# Sheet resistance of a junction with an exponential tail

## A wrong attempt

**Lecturer:** The attempt you have brought gives a wrong sheet resistance for the arsenic extension. State the model first, so that we can test each line against it.

**Student:** The layer is uniform along the surface, and $x$ is the depth. Each active arsenic atom is a singly ionised donor. Arsenic bound in clusters is taken as neutral and is not counted. The active concentration has a plateau of height $n$ down to a depth $x_0\ge 0$, followed by a tail of decay length $L$:

$$
N(x)=\begin{cases} n, & 0\le x\le x_0,\\ n\,e^{-(x-x_0)/L}, & x>x_0. \end{cases} \tag{1}
$$

The background is a uniform acceptor concentration $C_B<n$. The metallurgical junction $x_j$ is the depth at which $N=C_B$.

**Lecturer:** Which charges carry the current?

**Student:** I count one electron for each active donor between the surface and $x_j$, and none beyond. This count subtracts nothing for the acceptors or for a depletion layer. All electrons have the same mobility $\mu$, and the current is ohmic drift parallel to the surface. With $q$ the elementary charge, a slice of thickness $dx$ in a strip of length $\ell$ and width $w$ has the conductance $q\mu N w\,dx/\ell$. The slices are in parallel, and the sheet resistance $R_s$ is the resistance of a square, $\ell=w$. Hence

$$
\frac{1}{R_s}=q\mu\int_0^{x_j}N(x)\,dx. \tag{2}
$$

The junction depth is 20 nm, and the tail falls by one decade in $s$ = 2 nm. Since $e^{-s/L}=1/10$, the decay length is $L=s/\ln 10$ = 0.869 nm. I assume a plateau of 2.0 × 10²⁰ cm⁻³, a background of 2.0 × 10¹⁸ cm⁻³ and a mobility of 50 cm²/(V s), so all resistances below are those of this model. With the abbreviation $u=\ln(n/C_B)$, these values give $u$ = 4.61.

**Lecturer:** Now the wrong attempt, with its lines labelled W.

**Student:** At the junction $n\,e^{-(x_j-x_0)/L}=C_B$, so the plateau ends at

$$
x_0=x_j-Lu. \tag{W1}
$$

Beyond that depth the concentration collapses, so I drop the tail and write

$$
\int_0^{x_j}N\,dx\;\overset{\text{wrong}}{=}\;\int_0^{x_0}n\,dx=nx_0. \tag{W2}
$$

Inserting this in (2) gives the wrong answer, which I call $R_w$:

$$
R_w=\frac{1}{q\mu n\,[\,x_j-L\ln(n/C_B)\,]}. \tag{W3}
$$

The tail spans two decades, or 4 nm, which leaves $x_0$ = 16 nm and $R_w$ = 390.1 Ω per square. An abrupt box of the same height and junction depth has

$$
R_{\rm box}=\frac{1}{q\mu n x_j}, \tag{3}
$$

or 312.1 Ω per square. I define the penalty of the tail as the fractional rise above $R_{\rm box}$, and my wrong value for it is 25 %.

## The symptom

**Student:** But (W3) has the right dimensions, it tends to (3) as $L\to0$, and it rises when the tail gets longer at fixed junction depth. What gives it away?

**Lecturer:** The limit $L\to0$ removes the tail, so it cannot test how you treated the tail. Take the opposite case. Keep $x_j$, $n$ and $C_B$, and lengthen the tail until $Lu=x_j$. With your values that happens at 10 nm per decade. The profile is then a single exponential, running from $n$ at the surface to $C_B$ at the junction.

**Student:** The bracket in (W3) goes to zero, so my resistance diverges.

**Lecturer:** Yet $N\ge C_B$ at every depth above the junction. Your own equation (2) therefore demands

$$
R_s\le\frac{1}{q\mu C_B x_j}, \tag{4}
$$

which is 3.12 × 10⁴ Ω per square, whatever the length of the tail. Your formula turns a layer full of electrons into an insulator. That is the symptom.

**Student:** That case has no plateau at all. Mine has one, and it fills most of the layer. Can you show a contradiction there?

**Lecturer:** Keep your plateau as it is and double $L$. The junction moves to 24 nm, and $N$ rises at every depth beyond $x_0$. In (2) both the integrand and the range have grown, so the resistance must fall. What does (W3) do?

**Student:** Its bracket is $x_0$, which I have kept fixed. It stays at 390.1 Ω per square. I have added donors above the junction and gained no conductance.

## The faulty line

**Student:** Then is the position of the plateau edge wrong?

**Lecturer:** No, (W1) follows from (1) and the definition of $x_j$. The faulty line is (W2). It moves the upper limit from $x_j$ to $x_0$, and so discards electrons that your premises count. Line (W3) inherits the loss.

**Student:** I had a reason. Halfway along the tail the concentration is $ne^{-u/2}=\sqrt{nC_B}$, a tenth of the plateau here, and it keeps falling.

**Lecturer:** The conductance depends on the integral, and the value at the midpoint is not the mean. The profile is continuous, so the tail begins at the full height $n$. Substitute $y=(x-x_0)/L$, which runs from $0$ to $u$:

$$
\int_{x_0}^{x_j}N\,dx=nL\int_0^u e^{-y}\,dy=nL\,(1-e^{-u})=L\,(n-C_B). \tag{5}
$$

Dividing by the width $Lu$ gives a mean concentration of $n(1-e^{-u})/u$, which is 0.215 times $n$. The first decade alone holds $9nL/10$, or 90.9 % of the electrons in the tail. The whole tail conducts as much as an extra 0.860 nm of plateau.

## The mended derivation

**Student:** Then I add (5) to the plateau's share and eliminate $x_0$ with (W1):

$$
\int_0^{x_j}N\,dx=n\,(x_j-Lu)+nL\,(1-e^{-u})=n\,[\,x_j-L\,(u-1+e^{-u})\,].
$$

Since $e^{-u}=C_B/n$, equation (2) becomes

$$
\boxed{R_s=\frac{1}{q\mu n\left[x_j-L\left(\ln\dfrac{n}{C_B}-1+\dfrac{C_B}{n}\right)\right]}},\qquad x_j\ge L\ln\frac{n}{C_B}. \tag{6}
$$

So I lost the $-1$ and the $C_B/n$. But why does extra conduction appear with a minus sign?

**Lecturer:** Because the round bracket measures what is missing from the box. Write $R_s=1/(q\mu nt)$, with the effective thickness $t=x_j-D$. The deficit is

$$
D=\int_{x_0}^{x_j}\left(1-\frac{N}{n}\right)dx=L\,(u-1+e^{-u}). \tag{7}
$$

The term $Lu$ removes the whole width of the tail. The term $-L$ gives back the conduction of an exponential continued to infinite depth. The term $Le^{-u}$ removes the part of that exponential which lies beyond the junction. Your attempt replaced the integrand in (7) by $1$. Inside the tail it lies between $0$ and $1$, so $0<D<Lu$, and for $L>0$ and $x_0>0$

$$
R_{\rm box}<R_s<R_w. \tag{8}
$$

**Student:** I want to see (6) pass the tests that mine failed. With no plateau, $x_j=Lu$, it gives $R_s=1/[q\mu L(n-C_B)]$. At 10 nm per decade that is 1452 Ω per square, which is finite and obeys (4). With my plateau fixed and $L$ doubled, the thickness $t=x_0+L(1-e^{-u})$ grows from 16.86 nm to 17.72 nm, so the resistance falls as it must. But why keep the condition on $x_j$? The denominator no longer vanishes at $x_j=Lu$.

**Lecturer:** The condition is $x_0\ge0$, which we used when we split the integral. For $x_j<Lu$ the plateau edge would lie outside the solid. An exponential that reaches $C_B$ at such a junction is $N=C_Be^{(x_j-x)/L}$ all the way from the surface, and (2) then gives

$$
R_s=\frac{1}{q\mu LC_B\,(e^{x_j/L}-1)},\qquad x_j\le Lu.
$$

At $x_j=Lu$ we have $C_Be^{x_j/L}=n$, so this joins (6).

Your $R_w$ climbs through the bound (4) just before the plateau vanishes at 10 nm per decade, while $R_s$ from (6) rises only to 1452 Ω per square. Both are plotted against the tail's depth per decade $s$, with $x_j$ held at 20 nm and $n$, $C_B$ and $\mu$ at your assumed values. As $s\to0$ the two curves meet at $R_{\rm box}$, which is why that limit could not expose the mistake.

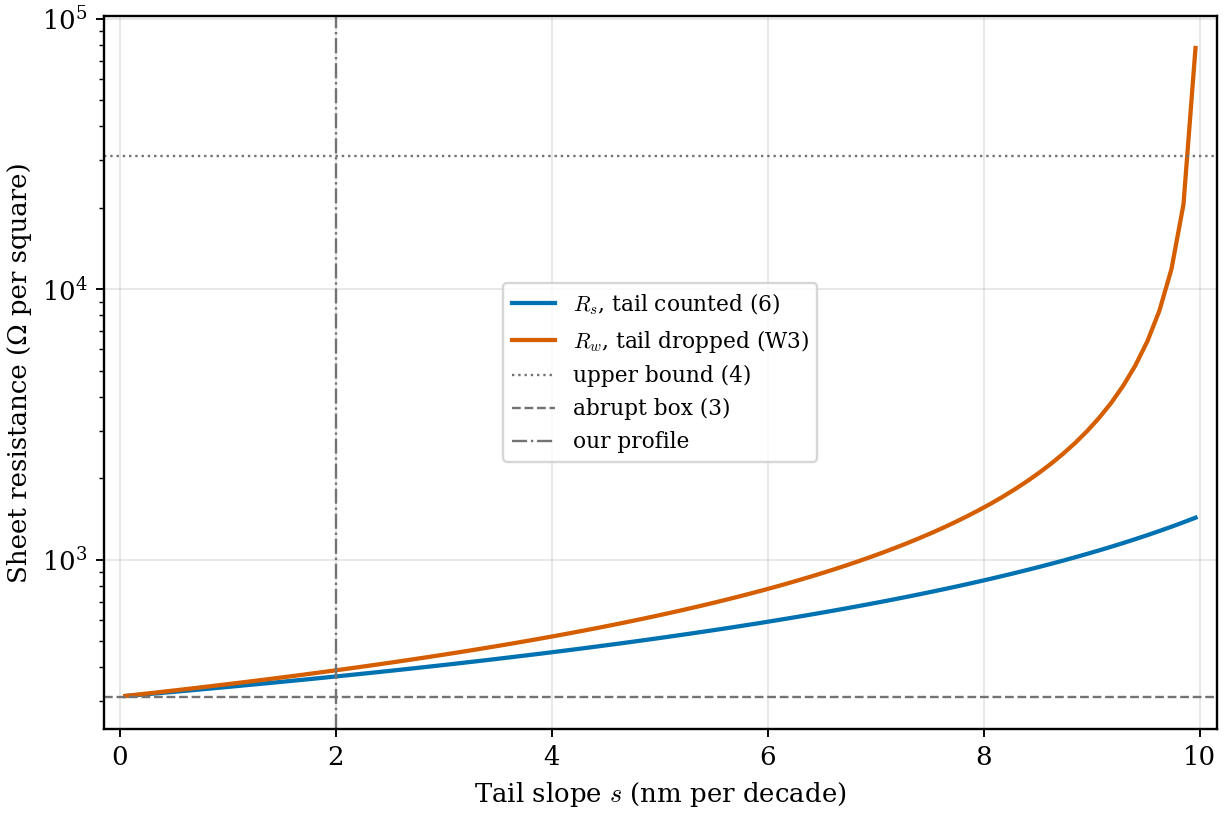

**Student:** One more objection. You keep a term in $C_B/n$, yet our count ignores the electrons lost to the acceptors. Is that consistent?

**Lecturer:** Equation (6) follows from the count you stated, one electron per donor. If you take the electron density to be the net doping $N-C_B$ instead, the integral loses $C_Bx_j$, and the thickness becomes

$$
t_{\rm net}=t-\frac{C_B}{n}\,x_j. \tag{9}
$$

The new term is $x_j/L$ times the term $LC_B/n$ in (6), so with that count you must keep it whenever you keep the smaller one. Here it removes 0.200 nm and raises $R_s$ by 1.20 %.

It does not rescue your attempt. With the net count the plateau holds $(n-C_B)x_0$ electrons per unit area, and the tail holds $nL[1-(1+u)e^{-u}]$. Discarding the tail then overstates the resistance by 5.18 %.

## The size of the error

**Student:** Back to one electron per donor, then. The effective thickness is 16.86 nm, where I used 16.00 nm. Equation (6) gives $R_s$ = 370.2 Ω per square, against my 390.1 Ω per square. The relative error is the conductance of the tail divided by that of the plateau:

$$
\frac{R_w-R_s}{R_s}=\frac{t}{x_0}-1=\frac{L\,(1-C_B/n)}{x_j-L\ln(n/C_B)}. \tag{10}
$$

That is 5.37 %, or 19.9 Ω per square.

**Lecturer:** At fixed $x_j$, $n$ and $C_B$, the numerator of (10) grows with $L$ and the denominator shrinks, so the error increases as the tail lengthens. For your junction depth:

| Tail (nm per decade) | $x_0$ (nm) | $t$ (nm) | $R_s$ (Ω per square) | Wrong $R_w$ (Ω per square) | Error (%) |
|---|---|---|---|---|---|
| 1 | 18.00 | 18.43 | 338.7 | 346.8 | 2.39 |
| 2 | 16.00 | 16.86 | 370.2 | 390.1 | 5.37 |
| 5 | 10.00 | 12.15 | 513.7 | 624.2 | 21.5 |
| 8 | 4.00 | 7.44 | 839.0 | 1560.4 | 86.0 |

**Student:** Then for a sharp enough tail my formula will do, since (10) tends to zero with $L$.

**Lecturer:** For the resistance, yes. For the penalty, no. The mended penalty is $P=R_s/R_{\rm box}-1=D/t$, which is 18.6 %. Yours is $P_w=Lu/x_0$, which is 25 %. Their ratio is

$$
\frac{P_w}{P}=\frac{u}{u-1+e^{-u}}\;\frac{t}{x_0}, \tag{11}
$$

or 1.34 in this setting. As $L\to0$ the factor $t/x_0$ tends to $1$, but the first factor does not contain $L$, and the ratio tends to 1.27. The penalty and the conduction you discarded both vanish in proportion to $L$, so sharpening the tail does not remove the relative error of the penalty.

**Student:** And if I use the formula backwards, to find from a sheet resistance how much arsenic is active?

**Lecturer:** Take the model's $R_s$ as the reading, and hold $x_j$, $L$, $C_B$ and $\mu$ at their values. Solving (W3) for the plateau height gives a wrong value $n_w$ that obeys

$$
n_w\,[\,x_j-L\ln(n_w/C_B)\,]=nt. \tag{12}
$$

The derivative of the left side with respect to $n_w$ is $x_j-L\ln(n_w/C_B)-L$, which is positive while the inferred plateau is thicker than $L$. At $n_w=n$ the left side equals $nx_0$, which is less than $nt$. The root on this branch therefore lies above $n$.

**Student:** It is $n_w$ = 2.11 × 10²⁰ cm⁻³, too high by 5.69 %. Having denied the tail its electrons, I must put them into the plateau, and I would report arsenic as active there that the model does not contain. With the tail counted, the same reading of 370.2 Ω per square returns the plateau of 2.0 × 10²⁰ cm⁻³, and the tail costs 18.6 % over the abrupt box.